# Electrophoretic correction to the velocity of an ion

An ion in an electrolyte is surrounded by an atmosphere of opposite net charge. An applied electric field pulls the ion one way and the atmosphere the other way. The atmosphere passes its force on to the solvent, so the ion moves through liquid that is itself flowing against it. The resulting change $\delta v$ in the drift velocity is the **electrophoretic correction**. This page derives

$$\delta v=-\frac{zeE\,\kappa}{6\pi\eta\,(1+\kappa a)}$$

for an ion of charge $ze$ in a field $E$, where $\eta$ is the solvent viscosity, $\kappa^{-1}$ the Debye length and $a$ the distance of closest approach of two ions. We find the charge in the atmosphere, cut it into spherical shells, solve for the flow that one shell drives, and add the flows.

## Conventions and premises

We use SI units. The elementary charge $e$ is positive, the charge number $z$ carries the sign, and $F=N_Ae$ is the Faraday constant. The applied field is $E\hat{\mathbf x}$ with $E>0$. Ion velocities are signed components along $\hat{\mathbf x}$, taken in the frame in which the distant solvent is at rest. Spherical coordinates are centred on the chosen ion, with the polar angle $\theta$ measured from $\hat{\mathbf x}$.

1. **Solvent.** The solvent is an unbounded, incompressible Newtonian continuum with uniform viscosity $\eta$, permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and temperature $T$. Its flow is steady and without inertia, so it obeys the Stokes equations.
2. **Ions.** The salt is fully dissociated. Species $i$ has charge number $z_i$ and bulk number density $n_i$, and the bulk is neutral: $\sum_i n_iz_i=0$. The chosen ion is a rigid sphere of hydrodynamic radius $R$ on which the solvent does not slip. The centres of other ions are excluded from $r<a$, where $a\ge R$ is the same for all pairs.
3. **Atmosphere.** The other ions form a continuous charge density. They follow the Boltzmann distribution in the mean potential $\psi$ of the chosen ion and its atmosphere, taken to first order in $z_ie\psi/k_BT$.
4. **Applied field.** The field is uniform throughout the atmosphere, and the atmosphere keeps its spherical equilibrium form while the ion moves. This premise defines the electrophoretic correction as the effect of the field on the undeformed atmosphere.
5. **Transfer of force.** The ions have no inertia. The electric force on the atmosphere therefore acts on the solvent as a body force, and the total force on the chosen ion is zero.

## Step 1. The charge in the atmosphere

By premise 3, the density of species $i$ at $r>a$ is $n_i(1-z_ie\psi/k_BT)$. Multiply by $z_ie$ and sum over species. The leading terms cancel by bulk neutrality, and the charge density is

$$\rho=-\varepsilon\kappa^2\psi,\qquad \kappa^2=\frac{e^2}{\varepsilon k_BT}\sum_i n_iz_i^2 .\tag{1}$$

Poisson's equation $\varepsilon\nabla^2\psi=-\rho$ then becomes, for a spherically symmetric potential, the Debye–Hückel equation

$$\frac1r\frac{d^2(r\psi)}{dr^2}=\kappa^2\psi\qquad(r>a).$$

The solution that vanishes at infinity is $\psi=C\exp(-\kappa r)/r$. The sphere $r=a$ encloses the charge $ze$ and none of the atmosphere, so Gauss's law requires

$$ze=-4\pi\varepsilon a^2\psi'(a)=4\pi\varepsilon C\,(1+\kappa a)\exp(-\kappa a).$$

Solving for $C$ gives, for $r>a$,

$$\psi(r)=\frac{ze}{4\pi\varepsilon}\,\frac{\exp[-\kappa(r-a)]}{(1+\kappa a)\,r}.\tag{2}$$

By Eqs. (1) and (2), the shell between radii $s$ and $s+ds$ holds the charge

$$dq=4\pi s^2\rho(s)\,ds=-\frac{ze\,\kappa^2}{1+\kappa a}\,s\exp[-\kappa(s-a)]\,ds .\tag{3}$$

Since $\int_a^\infty s\exp[-\kappa(s-a)]\,ds=(1+\kappa a)/\kappa^2$, the shells add up to $-ze$. The field thus pulls on the whole atmosphere with a force equal and opposite to its pull on the ion.

## Step 2. The flow problem

The electric force per unit volume on the atmosphere has two parts, $-\rho\nabla\psi$ and $\rho E\hat{\mathbf x}$. The first is radial and depends on $r$ alone, so it is the gradient of a function of $r$. A spherically symmetric pressure balances it without flow, and such a pressure exerts no net force on the central sphere. We subtract this equilibrium pressure and call the remainder $p$. The solvent velocity $\mathbf u$ then satisfies

$$\eta\nabla^2\mathbf u-\nabla p+\rho E\hat{\mathbf x}=0,\qquad \nabla\cdot\mathbf u=0,\tag{4}$$

with $\rho=0$ for $R<r<a$. Both $\mathbf u$ and $p$ vanish at infinity, and $\mathbf u=v\hat{\mathbf x}$ on $r=R$, where $v$ is the unknown velocity of the ion. Axial symmetry excludes rotation of the sphere.

A spherical atmosphere produces no electric field in the cavity it surrounds. The electric force on the ion is therefore $zeE$, and by premise 5 the velocity $v$ is fixed by the condition that the hydrodynamic force on the ion be $-zeE$.

This problem is linear in the forces. We can split it into one problem in which the force $zeE$ acts on the ion with no body force, and one problem for each shell, in which the force $E\,dq$ acts on that shell while the ion is free of external force. By the uniqueness theorem for Stokes flow, which holds for prescribed forces and a flow that vanishes at infinity, the sum of these solutions is the solution of the full problem.

## Step 3. Flow outside a translating sphere

Both kinds of problem are solved by one auxiliary flow: the flow without body force outside a sphere of radius $s$ whose surface moves with velocity $U\hat{\mathbf x}$. The boundary values are $u_r=U\cos\theta$ and $u_\theta=-U\sin\theta$, so we try

$$u_r=f(r)\cos\theta,\qquad u_\theta=-g(r)\sin\theta,\qquad p=\eta\,h(r)\cos\theta .$$

Incompressibility reads $f'+2(f-g)/r=0$, which gives

$$g=f+\tfrac12 rf' .$$

The radial and polar components of $\nabla p=\eta\nabla^2\mathbf u$ are

$$h'=f''+\frac{2f'}{r}+\frac{4(g-f)}{r^2},\qquad \frac hr=g''+\frac{2g'}{r}-\frac{2(g-f)}{r^2}.$$

Eliminating $g$ turns them into

$$h'=f''+\frac{4f'}{r},\qquad h=\tfrac12r^2f'''+3rf''+2f' .$$

Differentiate the second equation and equate it to the first. This leaves one equation for $f$:

$$r^3f''''+8r^2f'''+8rf''-8f'=0 .$$

A power $f=r^m$ solves it when $m(m-2)(m+1)(m+3)=0$. Decay at infinity selects $m=-1$ and $m=-3$. The boundary conditions $f(s)=g(s)=U$ are equivalent to $f(s)=U$ and $f'(s)=0$, and they fix the two coefficients:

$$f=U\left(\frac{3s}{2r}-\frac{s^3}{2r^3}\right),\qquad g=U\left(\frac{3s}{4r}+\frac{s^3}{4r^3}\right),\qquad h=\frac{3sU}{2r^2}.\tag{5}$$

Next we need the force per unit area that this flow exerts on the surface $r=s$. There $f'=0$, $f=g$ and $g'=-3U/2s$, so the Newtonian stress components are

$$\sigma_{rr}=-p+2\eta\frac{\partial u_r}{\partial r}=-\frac{3\eta U}{2s}\cos\theta,$$

$$\sigma_{r\theta}=\eta\left[r\frac{\partial}{\partial r}\left(\frac{u_\theta}{r}\right)+\frac1r\frac{\partial u_r}{\partial\theta}\right]=\frac{3\eta U}{2s}\sin\theta .$$

Because $\hat{\mathbf x}=\cos\theta\,\hat{\mathbf r}-\sin\theta\,\hat{\boldsymbol\theta}$, they combine into the traction

$$\mathbf t=\sigma_{rr}\hat{\mathbf r}+\sigma_{r\theta}\hat{\boldsymbol\theta}=-\frac{3\eta U}{2s}\,\hat{\mathbf x}.\tag{6}$$

The traction is the same vector at every point of the surface. Multiplying it by the area $4\pi s^2$ gives Stokes's drag, $-6\pi\eta sU$.

Setting $s=R$ and balancing this drag against $zeE$ solves the first problem of Step 2. The ion without its atmosphere moves with the bare velocity

$$v^0=\frac{zeE}{6\pi\eta R},\tag{7}$$

and its bare mobility is $|v^0|/E=|z|e/(6\pi\eta R)$.

## Step 4. Flow driven by one shell

Take the shell of radius $s>a$. Its charge is spread evenly and the field is uniform, so it applies to the liquid the same force per unit area, $E\,dq\,\hat{\mathbf x}/(4\pi s^2)$, at every point. Equation (6) has this same form, which leads to the following trial solution:

- For $r>s$, the flow is that of Eq. (5), with $U$ replaced by a velocity $dU$ still to be found.
- For $r<s$, the liquid and the ion move together with the uniform velocity $dU\,\hat{\mathbf x}$, and $p=0$.

We check each condition in turn. Both regions satisfy the Stokes equations without body force. The velocity is continuous at $r=s$ and vanishes at infinity. The ion moves with the liquid around it, so there is no slip. A uniform flow at zero pressure carries no stress, so the ion feels no hydrodynamic force, as the shell problem requires.

The remaining condition is the balance of forces on the shell itself. The inner liquid exerts no traction on it, and the outer liquid exerts the traction of Eq. (6). Hence

$$\frac{E\,dq}{4\pi s^2}-\frac{3\eta\,dU}{2s}=0,\qquad\text{so}\qquad dU=\frac{E\,dq}{6\pi\eta s}.\tag{8}$$

With this value all conditions hold. Each shell carries everything inside it, including the ion, at the Stokes velocity of a sphere of radius $s$ pulled by the force $E\,dq$.

## Step 5. Sum over the shells

The ion lies inside every shell because $R\le a$. Its velocity is therefore $v=v^0+\delta v$, where $\delta v$ is the sum of the contributions (8):

$$\delta v=\frac{E}{6\pi\eta}\int\frac{dq}{s}=-\frac{zeE\,\kappa^2}{6\pi\eta\,(1+\kappa a)}\int_a^\infty\exp[-\kappa(s-a)]\,ds .\tag{9}$$

The factor $1/s$ of Eq. (8) has cancelled the factor $s$ of Eq. (3). The remaining integral equals $1/\kappa$, and we obtain

$$\boxed{\;\delta v=-\frac{zeE\,\kappa}{6\pi\eta\,(1+\kappa a)}\;}\tag{10}$$

Equation (10) holds under premises 1–5. For $\kappa a\ll1$ it reduces to $\delta v=-zeE\kappa/(6\pi\eta)$, which contains no ionic size.

## Consequences

**The correction is independent of the bare mobility.** The radius $R$ does not appear in Eq. (10), because each shell produces a uniform flow in its interior, and a uniform flow carries spheres of all sizes at the same speed. Two ions of equal charge in the same solution receive the same $\delta v$, however different their bare velocities are.

**The ion is slowed but not reversed.** Dividing Eq. (10) by Eq. (7) gives

$$\frac{\delta v}{v^0}=-\frac{\kappa R}{1+\kappa a}.\tag{11}$$

This ratio is negative for either sign of the charge, and its magnitude is less than one because $R\le a$.

**The atmosphere acts like a single shell.** Since $\kappa/(1+\kappa a)=1/(a+\kappa^{-1})$, Eq. (10) is Eq. (8) for one shell of charge $-ze$ and radius $a+\kappa^{-1}$. Starting the integral in Eq. (9) at a radius $b\ge a$ shows that the shells beyond $b$ supply the fraction

$$w(b)=\exp[-\kappa(b-a)]\tag{12}$$

of the whole correction.

## The correction to the molar conductivity

Let $c_i=n_i/N_A$ be the molar concentration of species $i$ and $v_i$ its velocity. The current density is $j=\sum_i c_iz_iFv_i$. We define the ionic molar conductivity as $\lambda_i=z_iFv_i/E$, so that $j=E\sum_ic_i\lambda_i$. Equations (7) and (10) give

$$\lambda_i=\lambda_i^0-\frac{z_i^2Fe\,\kappa}{6\pi\eta\,(1+\kappa a)},\qquad \lambda_i^0=\frac{z_i^2Fe}{6\pi\eta R_i}.\tag{13}$$

The charge number enters squared, so the correction lowers the conductivity of cations and anions alike.

For a 1:1 salt of molar concentration $c$, the molar conductivity is $\Lambda=\lambda_++\lambda_-$, with bare value $\Lambda^0=\lambda_+^0+\lambda_-^0$. The two ions contribute equal corrections, and

$$\delta\Lambda=\Lambda-\Lambda^0=-\frac{Fe\,\kappa}{3\pi\eta\,(1+\kappa a)}.\tag{14}$$

To display the dependence on concentration, choose a reference concentration $c^\circ$. Equation (1) with $\sum_in_iz_i^2=2N_Ac$ gives $\kappa=\kappa^\circ\sqrt{c/c^\circ}$, and so

$$\delta\Lambda=-\frac{A\sqrt{c/c^\circ}}{1+\kappa^\circ a\sqrt{c/c^\circ}},\qquad \kappa^\circ=\sqrt{\frac{2N_Ac^\circ e^2}{\varepsilon k_BT}},\qquad A=\frac{Fe\,\kappa^\circ}{3\pi\eta}.\tag{15}$$

For $\kappa a\ll1$ this becomes the square-root law $\delta\Lambda=-A\sqrt{c/c^\circ}$. Its coefficient scales as $\eta^{-1}(\varepsilon T)^{-1/2}$ and is the same for all 1:1 salts in a given solvent at a given temperature. At finite $\kappa a$, the square-root law exceeds Eq. (14) in magnitude by the factor $1+\kappa a$.

The equal corrections cancel in the difference $\lambda_+-\lambda_-$. The cation transport number $t_+=\lambda_+/\Lambda$ therefore obeys

$$t_+-\frac12=\frac{\lambda_+^0-\lambda_-^0}{2\Lambda}=\left(t_+^0-\frac12\right)\frac{\Lambda^0}{\Lambda},\tag{16}$$

where $t_+^0=\lambda_+^0/\Lambda^0$. Because $\Lambda<\Lambda^0$, the correction moves the transport number away from $1/2$ whenever the bare mobilities differ.

## Numerical illustration: a model of tetrabutylammonium bromide in acetonitrile

We represent the solution by a fully dissociated 1:1 model salt at $T=$ 298.15 K and $c=$ 0.001 mol/L, in a field $E=$ 100 V/cm. For the solvent we assume $\varepsilon_r=$ 36 and $\eta=$ 0.35 mPa s. We assume hydrodynamic radii $R_+=$ 0.40 nm for the cation and $R_-=$ 0.25 nm for the anion, and we assume that the distance of closest approach is their sum, $a=$ 0.65 nm. All the results below belong to this model and are not measured properties of the real solution.

Equation (1) gives a Debye length $\kappa^{-1}=$ 6.51 nm, so $\kappa a=$ 0.0998. The equivalent single shell has radius $a+\kappa^{-1}=$ 7.16 nm. Equations (7), (10), (11) and (13) then give the following values.

| Quantity | Cation | Anion |
|---|---|---|
| Bare velocity $v^0$ (mm/s) | 0.607 | -0.971 |
| Correction $\delta v$ (mm/s) | -0.034 | 0.034 |
| Corrected velocity $v$ (mm/s) | 0.573 | -0.938 |
| Fraction of speed lost (%) | 5.58 | 3.49 |
| $\lambda^0$ (S cm²/mol) | 58.6 | 93.7 |
| $\lambda$ (S cm²/mol) | 55.3 | 90.5 |

Both ions lose the same speed, which is a larger fraction of the bare speed for the slower cation. By Eq. (16), the cation transport number falls from 0.385 to 0.379.

The expansion parameter of premise 3 follows from Eq. (2). In terms of the Bjerrum length $\ell_B=e^2/(4\pi\varepsilon k_BT)=$ 1.56 nm, its value at contact is $e|\psi(a)|/k_BT=\ell_B/[a(1+\kappa a)]=$ 2.18. This exceeds one, so near contact the linear response of the atmosphere is an assumption of the model and does not follow from a small potential. For $r>\ell_B$ the parameter is below one, and by Eq. (12) the shells in that region supply 87 % of the correction.

With $c^\circ=$ 1 mol/L, Eq. (15) gives $A=$ 227 S cm²/mol, so the square-root law yields $\delta\Lambda=$ −7.19 S cm²/mol at the chosen concentration. Keeping the factor $1+\kappa a$ gives $\delta\Lambda=$ −6.54 S cm²/mol. The electrophoretic correction thus lowers the molar conductivity of the model from $\Lambda^0=$ 152.3 S cm²/mol to $\Lambda=$ 145.8 S cm²/mol, a decrease of 4.3 %.

Equation (15) extends this comparison to other concentrations: the figure shows $\delta\Lambda$ against $\sqrt{c/c^\circ}$ for the same solvent and temperature, with $a=$ 0.65 nm. The full correction follows the straight line of the square-root law at high dilution and bends toward smaller magnitudes as the Debye length shrinks. The square-root law overestimates the magnitude by the factor $1+\kappa a$, which grows from 1.10 at the marked concentration of the example to 1.32 at the right edge, where $c=$ 0.01 mol/L.

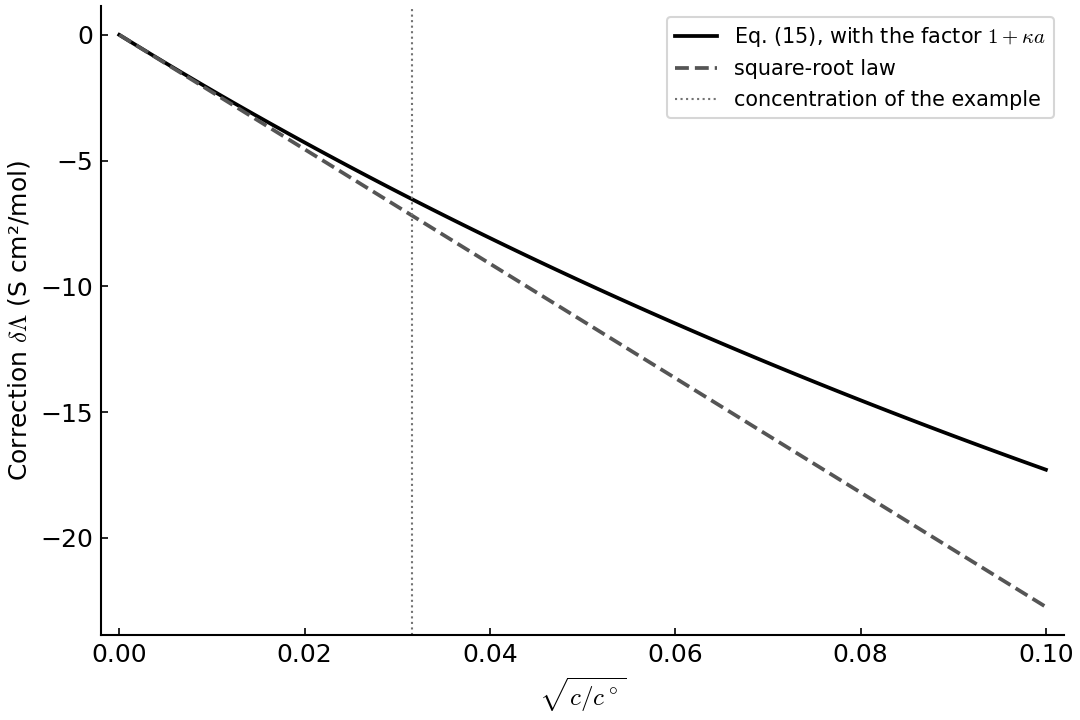

